\section*{Continuous-time expansion for a Hubbard chain at a cost linear in $\beta$}

\subsection*{Problem}

A row of $N=64$ donors in a semiconductor, closed to a ring, is modelled as a Hubbard chain with one orbital per donor:
\begin{equation}
H=H_0+V,\qquad H_0=\sum_{i,j,\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},\qquad V=\sum_i V_i,
\label{eq:H}
\end{equation}
\begin{equation}
V_i=U\Big[n_{i\uparrow}n_{i\downarrow}-\tfrac12\,(n_{i\uparrow}+n_{i\downarrow})\Big].
\label{eq:Vi}
\end{equation}
Here $h_{ij}=-t$ for neighbouring sites and zero otherwise, so that $h$ has the eigenvalues $\varepsilon_q=-2t\cos(2\pi q/N)$, $q=0,\dots,N-1$. The hopping $t=3$ meV and the repulsion $U=8\,t=24$ meV are assumed parameters, and all numbers below belong to this model.

Traces run over the whole Fock space, $Z=\mathrm{Tr}\,e^{-\beta H}$ and $\beta=1/(k_BT)$. Imaginary times have the unit of $\beta$, and $\sigma=\pm1$ stands for spin up and down. For even $N$ the map $c_{i\sigma}\to(-1)^ic^\dagger_{i\sigma}$ leaves $H$ unchanged and turns $n_{i\sigma}$ into $1-n_{i\sigma}$, so the ring is half filled.

The partition function is to be expanded in powers of $K/\beta-V$, where $K>0$ is a free dimensionless constant. Take $K=\beta Nt$ and the temperatures $T_1=4$ K and $T_2=1$ K.

\begin{enumerate}
\item[(a)] Write the interaction as a sum over an Ising variable, find its coupling $\gamma$, and give the weight of a term of order $k$.
\item[(b)] At $T_1$, find the weight of two vertices on the same site, a time $x=0.2\ \mathrm{meV}^{-1}$ apart, relative to the term of order zero.
\item[(c)] Bound the mean order $\langle k\rangle$ at both temperatures.
\item[(d)] Compare the work of one Monte Carlo sweep with $N\times N$ propagators and with $k\times k$ determinants.
\end{enumerate}

\subsection*{Result}

Let $N\ge4$ be even and $U>0$, and define $\gamma>0$ by
\begin{equation}
\cosh\gamma=1+\frac{\beta UN}{2K}.
\label{eq:gamma}
\end{equation}
A vertex consists of a time $\tau_l$, a site $i_l$ and an Ising variable $s_l=\pm1$. A configuration is a list of $k$ vertices with $0<\tau_1<\dots<\tau_k<\beta$. With no discretisation of time,
\begin{equation}
Z=e^{-K}\sum_{k=0}^\infty\ \sum_{\{i_l,s_l\}}\ \int_{\tau_1<\dots<\tau_k}w\;d\tau_1\cdots d\tau_k,
\label{eq:Z}
\end{equation}
\begin{equation}
w=\Big(\frac{K}{2\beta N}\Big)^{k}\prod_{\sigma=\pm1}\det(1+B_\sigma)\ \ge\ 0.
\label{eq:w}
\end{equation}
The $N\times N$ propagator is
\begin{equation}
B_\sigma=e^{-(\beta-\tau_k)h}X_k\,e^{-(\tau_k-\tau_{k-1})h}\cdots X_1\,e^{-\tau_1h},
\label{eq:B}
\end{equation}
where $X_l=1+a_l\,e_{i_l}e_{i_l}^{T}$, $a_l=e^{\sigma\gamma s_l}-1$, and $e_i$ is the unit column vector of site $i$. The mean order obeys
\begin{equation}
\langle k\rangle=K-\beta\langle V\rangle,\qquad k_-\le\langle k\rangle\le k_+,
\label{eq:mean}
\end{equation}
with
\begin{equation}
k_+=K+\tfrac12\beta UN,\qquad k_-=k_+-\ln Z_0+N\ln2,
\label{eq:kpm}
\end{equation}
where $\ln Z_0=2\sum_q\ln(1+e^{-\beta\varepsilon_q})$ belongs to the ring without interaction.

A sweep is defined as $M=\lfloor k_+\rfloor$ proposals to insert or remove a vertex. Work is counted as the mean number of multiplications per sweep for both spins, to leading order in the matrix dimension, with dense matrices and arithmetic free of rounding. For $k_->0$ the work $C_N$ with propagators and the work $C_k$ with $k\times k$ determinants satisfy
\begin{equation}
C_N\le22\,k_+N^2,\qquad C_k\ge M\,k_-^2.
\label{eq:cost}
\end{equation}
For $U=8t$ and $K=\beta Nt$ the first bound is proportional to $\beta N^3$, and the second grows as $(\beta N)^3$ at large $\beta t$.

With the given data $\gamma=2.292$ at both temperatures. The relative weight in (b) is $27.7\ \mathrm{meV}^2$ for equal and $14.0\ \mathrm{meV}^2$ for opposite Ising variables. The answers to (c) and (d) are tabulated below.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $T_1$ & $T_2$\\
\hline
$\beta$ in $\mathrm{meV}^{-1}$ & $2.901$ & $11.60$\\
$K$ & $557.0$ & $2228.1$\\
$\ln Z_0$ & $713.1$ & $2837.4$\\
$k_-$ & $2116.4$ & $8347.3$\\
$k_+$ & $2785.1$ & $11140.3$\\
$M$ & $2785$ & $11140$\\
upper bound on $C_N$ & $2.51 \times 10^{8}$ & $1.00 \times 10^{9}$\\
lower bound on $C_k$ & $1.25 \times 10^{10}$ & $7.76 \times 10^{11}$\\
lower bound on $C_k/C_N$ & $49.7$ & $773$\\
\hline
\end{tabular}
\end{center}

\subsection*{Solution}

\paragraph{(a) Decoupling.}
Put $m_i=n_{i\uparrow}-n_{i\downarrow}$. Since $n_{i\sigma}^2=n_{i\sigma}$, Eq.~\eqref{eq:Vi} reads $V_i=-Um_i^2/2$. The eigenvalues of $m_i$ are $0$ and $\pm1$, so $\cosh(\gamma m_i)=1+(\cosh\gamma-1)\,m_i^2$. With Eq.~\eqref{eq:gamma} this gives
\begin{equation}
1-\frac{\beta N}{K}V_i=\frac12\sum_{s=\pm1}e^{\gamma sm_i}.
\label{eq:HS}
\end{equation}
Multiplying by $K/(\beta N)$ and summing over the sites yields
\begin{equation}
W\equiv\frac K\beta-V=\frac{K}{2\beta N}\sum_{i}\sum_{s=\pm1}e^{\gamma sm_i}.
\label{eq:W}
\end{equation}
For $K=\beta Nt$ we have $\cosh\gamma=1+U/(2t)=5$, hence $\gamma=2.292$. Each vertex carries the amplitude $K/(2\beta N)=t/2=1.50$ meV, so that $w\,d\tau_1\cdots d\tau_k$ is dimensionless.

\paragraph{Expansion.}
Because $H=H_0-W+K/\beta$, the Dyson series in $W$ is
\begin{equation}
e^{-\beta H}=e^{-K}\sum_{k=0}^\infty\int_{\tau_1<\dots<\tau_k}e^{-(\beta-\tau_k)H_0}\,W\cdots W\,e^{-\tau_1H_0}\,d\tau_1\cdots d\tau_k.
\label{eq:dyson}
\end{equation}
The spectrum of $V$ lies between $-UN/2$ and $0$, so $\beta\|W\|=k_+$. The integral of order $k$ is therefore bounded in norm by $e^{\beta\|H_0\|}k_+^k/k!$, and the series converges absolutely at every finite $\beta$. All orders are kept and the times are continuous, so there is no Trotter error.

After Eq.~\eqref{eq:W} is inserted, each term is a product of exponentials of one-body operators, and its trace factorises into one trace for each spin. On the states with $p$ particles of spin $\sigma$ the product acts as the $p$-th exterior power of the matrix $B_\sigma$ of Eq.~\eqref{eq:B}. The trace of that power is the sum of the principal minors of size $p$, and these sums add up over $p$ to $\det(1+B_\sigma)$. This proves Eq.~\eqref{eq:Z} with the weight \eqref{eq:w}.

\paragraph{Sign.}
Let $\Lambda$ be the diagonal matrix with entries $(-1)^i$. For even $N$ it satisfies $\Lambda h\Lambda=-h$, and it commutes with each $X_l$. Reversing $\sigma$ inverts $X_l$, and all factors of Eq.~\eqref{eq:B} are real and symmetric. Factor by factor, then, $B_-=\Lambda\,(B_+^{-1})^{T}\Lambda$. Since $\mathrm{tr}\,h=0$, the determinant of $B_+$ is $\exp(\gamma\sum_ls_l)$, and
\begin{equation}
\det(1+B_-)=\frac{\det(1+B_+)}{\det B_+}=e^{-\gamma\sum_ls_l}\det(1+B_+).
\label{eq:sign}
\end{equation}
The product over the spins is a positive number times a real square, so $w\ge0$, and $e^{-K}w/Z$ is a probability density.

\paragraph{(b) The $k\times k$ determinant.}
For one spin a vertex is the operator $e^{\sigma\gamma s_ln_{i_l\sigma}}=1+a_ln_{i_l\sigma}$. As $H_0$ is quadratic, Wick's theorem turns the thermal average of the time-ordered product of these operators into a determinant:
\begin{equation}
\frac{\det(1+B_\sigma)}{\det(1+e^{-\beta h})}=\det D_\sigma,\qquad (D_\sigma)_{lm}=\delta_{lm}+a_l\,g_{lm}.
\label{eq:D}
\end{equation}
With $f=(1+e^{\beta h})^{-1}$ the contractions are
\begin{equation}
g_{lm}=\begin{cases}
\big[e^{(\tau_m-\tau_l)h}f\big]_{i_li_m}, & \tau_l\le\tau_m,\\[3pt]
-\big[e^{(\tau_m-\tau_l)h}(1-f)\big]_{i_li_m}, & \tau_l>\tau_m.
\end{cases}
\label{eq:g}
\end{equation}
On the ring a diagonal element of a function of $h$ is the average of that function over the $\varepsilon_q$, and this spectrum is symmetric about zero. For two vertices on one site it follows that $g_{11}=g_{22}=1/2$ and $g_{12}=-g_{21}=g(x)$, where
\begin{equation}
g(x)=\frac1N\sum_q\frac{e^{x\varepsilon_q}}{1+e^{\beta\varepsilon_q}}.
\label{eq:gx}
\end{equation}
Hence $\det D_\sigma=(1+a_1/2)(1+a_2/2)+a_1a_2\,g^2$. Now $1+a_l/2=e^{\sigma\gamma s_l/2}\cosh(\gamma/2)$ and $a_l=2\sigma s_l\,e^{\sigma\gamma s_l/2}\sinh(\gamma/2)$. The exponentials cancel between the two spins, which leaves
\begin{equation}
\frac{w_2}{w_0}=\Big(\frac{K}{2\beta N}\Big)^2\Big[\cosh^2\frac\gamma2+4s_1s_2\,g^2\sinh^2\frac\gamma2\Big]^2.
\label{eq:w2}
\end{equation}
For $\cosh\gamma=5$ the bracket is $3+8s_1s_2g^2$. At $T_1$ we have $\beta t=8.703$ and $xt=0.60$, and Eq.~\eqref{eq:gx} gives $g=0.2523$. Thus $w_2/w_0=27.7\ \mathrm{meV}^2$ for $s_1=s_2$ and $14.0\ \mathrm{meV}^2$ for $s_1=-s_2$.

\paragraph{(c) Mean order.}
Replacing $W$ by $zW$ multiplies the term of order $k$ by $z^k$. By the cyclic property of the trace,
\begin{equation}
\langle k\rangle=\frac{d}{dz}\ln\mathrm{Tr}\,e^{-\beta(H_0-zW)}\Big|_{z=1}=\beta\langle W\rangle=K-\beta\langle V\rangle.
\label{eq:kder}
\end{equation}
The upper bound in Eq.~\eqref{eq:mean} follows from $V\ge-UN/2$.

For the lower bound, the Bogoliubov inequality with $H$ as the reference Hamiltonian gives $\ln Z_0\ge\ln Z+\beta\langle V\rangle$. The Peierls inequality states that $Z\ge\sum_\phi e^{-\beta\langle\phi|H|\phi\rangle}$ for any orthonormal set of states $\phi$. Choose the $2^N$ occupation states with one electron on each site, for which $\langle\phi|H|\phi\rangle=-UN/2$. Together the two inequalities give
\begin{equation}
-\beta\langle V\rangle\ge\ln Z-\ln Z_0\ge\tfrac12\beta UN+N\ln2-\ln Z_0,
\label{eq:lower}
\end{equation}
which is $\langle k\rangle\ge k_-$.

To obtain the scaling, use $\ln(1+e^{-y})\le\ln2+\max(0,-y)$ and the symmetry of the spectrum, so that $\ln Z_0\le2N\ln2+\beta\sum_q|\varepsilon_q|$. Since $\sum_q\varepsilon_q^2=2Nt^2$, the Cauchy--Schwarz inequality bounds the last sum by $\sqrt2\,Nt$. For $U=8t$ and $K=\beta Nt$, therefore,
\begin{equation}
(5-\sqrt2)\,\beta tN-N\ln2\le k_-\le\langle k\rangle\le k_+=5\beta tN.
\label{eq:scaling}
\end{equation}
The mean order is thus enclosed between two linear functions of $\beta$, both proportional to $N$.

Evaluating Eq.~\eqref{eq:kpm} places $\langle k\rangle$ between $2116.4$ and $2785.1$ at $T_1$, and between $8347.3$ and $11140.3$ at $T_2$. At half filling $\langle V\rangle=UN(d-\tfrac12)$ with $d=\langle n_{i\uparrow}n_{i\downarrow}\rangle$. The mean order consequently measures the double occupancy, $d=(k_+-\langle k\rangle)/(\beta UN)$, which at $T_1$ is at most $0.150$.

\paragraph{(d) Updates with propagators.}
Cut the product \eqref{eq:B} at a time $\tau$ and exchange the two parts, so that the latest factor before $\tau$ stands on the left. Call the result $B(\tau)$, omitting the spin label. The exchange leaves $\det(1+B)$ unchanged, and $G=[1+B(\tau)]^{-1}$ exists whenever $w>0$. Advancing $\tau$ over a free interval $y$, or past a vertex, gives respectively
\begin{equation}
G\to e^{-yh}\,G\,e^{yh},\qquad G\to X\,G\,X^{-1}.
\label{eq:move}
\end{equation}
Inserting a vertex at site $i$ and time $\tau$ replaces $B(\tau)$ by $XB(\tau)$. From $BG=1-G$ it follows that $1+XB=[1+a\,e_ie_i^T(1-G)](1+B)$. The matrix determinant lemma and the Sherman--Morrison formula then give the ratio of determinants and the new matrix:
\begin{equation}
r_\sigma=1+a\,(1-G_{ii}),\qquad G'=G-\frac{a}{r_\sigma}\,G\,e_ie_i^T(1-G).
\label{eq:update}
\end{equation}
A removal uses the same formulas just after the vertex, with $s\to-s$, since this turns $X$ into $X^{-1}$.

Divide the interval from $0$ to $\beta$ into $M$ equal windows and visit them in order. In a window that holds $n$ vertices, propose an insertion or a removal with probability $1/2$ each. An insertion draws time, site and Ising variable uniformly, with density $M/(2\beta N)$. A removal picks one of the $n$ vertices and is rejected if $n=0$. By Eq.~\eqref{eq:w}, detailed balance holds with the Metropolis probabilities
\begin{equation}
A_{\mathrm{ins}}=\min\Big\{1,\frac{K\,r_+r_-}{M(n+1)}\Big\},\qquad
A_{\mathrm{rem}}=\min\Big\{1,\frac{Mn\,r_+r_-}{K}\Big\}.
\label{eq:acc}
\end{equation}
The windows enter the proposals and not the weights, so they introduce no time step.

\paragraph{Work per sweep.}
Diagonalise $h=Q\varepsilon Q^T$ once before the run, with $Q$ orthogonal, and store $G$ in this eigenbasis, where $e_i$ becomes the vector $Q^Te_i$. A free interval then scales rows and columns and costs $2N^2$ multiplications. Passing a vertex takes two matrix--vector products and two outer products, or $4N^2$. Equation~\eqref{eq:update} takes two matrix--vector products and one outer product, or $3N^2$.

If each proposal is drawn on entering its window, $\tau$ moves forward throughout the sweep, and $B(\beta)=B(0)$ supplies the start of the next one. Each of the $k$ vertices present at the start is reached and passed once, at a cost of $6N^2$. Each proposal adds at most one free interval and one update, or $5N^2$. For both spins,
\begin{equation}
C_N\le2\,(6\langle k\rangle+5M)\,N^2\le22\,k_+N^2=110\,\beta t\,N^3,
\label{eq:CN}
\end{equation}
where the last equality uses $k_+=5\beta tN$.

In the second method the stored matrix is $D_\sigma^{-1}$, and the contractions \eqref{eq:g} are taken as available at no cost. An insertion borders $D_\sigma$ with a row $u^T$, a column $v$ and a corner element $D_c$. The ratio of determinants is the Schur complement $D_c-u^TD_\sigma^{-1}v$, whose direct evaluation takes $k^2$ multiplications for each spin. On average half of the $M$ proposals are insertions, so
\begin{equation}
C_k\ge M\langle k^2\rangle\ge M\langle k\rangle^2\ge M\,k_-^2.
\label{eq:Ck}
\end{equation}
This completes the proof of Eq.~\eqref{eq:cost}, and Eq.~\eqref{eq:scaling} shows that the last bound grows as $(\beta N)^3$ at large $\beta t$.

The upper bound $22\,k_+N^2$ on $C_N$ is compared in the figure with the lower bound $M\,k_-^2$ on $C_k$ as a function of temperature, for $N=64$, $t=3$ meV, $U=8\,t$ and $K=\beta Nt$. On cooling the first rises as $1/T$, while the second approaches a $1/T^3$ law. At temperatures below their crossing the propagators need less work, by at least the ratio of the two curves, and above it the bounds do not decide between the methods.

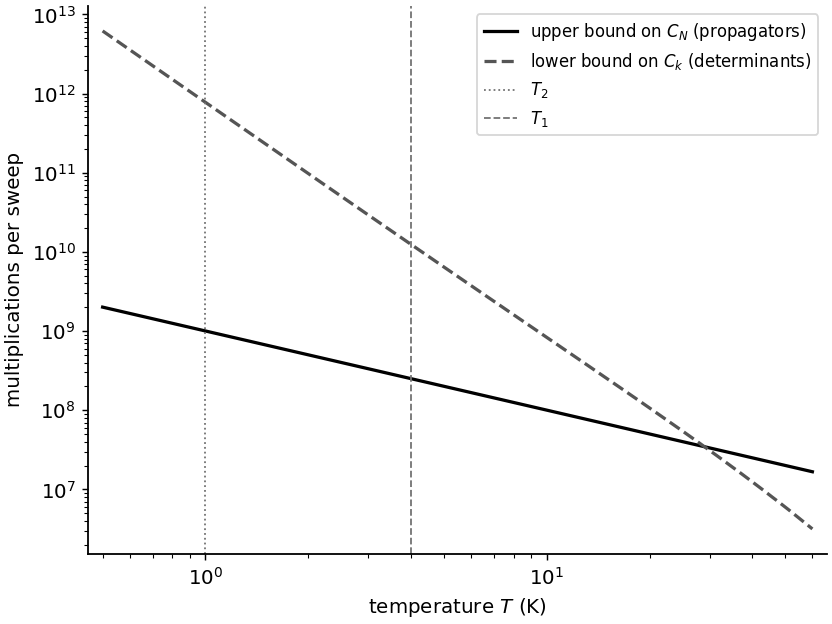

At $T_1$ a sweep takes at most $2.51 \times 10^{8}$ multiplications with propagators and at least $1.25 \times 10^{10}$ with $k\times k$ determinants, a ratio of at least $49.7$. Cooling to $T_2$ multiplies $\beta$ and the bound on $C_N$ by $4.0$, while the bound on $C_k$ is multiplied by $62.2$. The ratio is then at least $773$.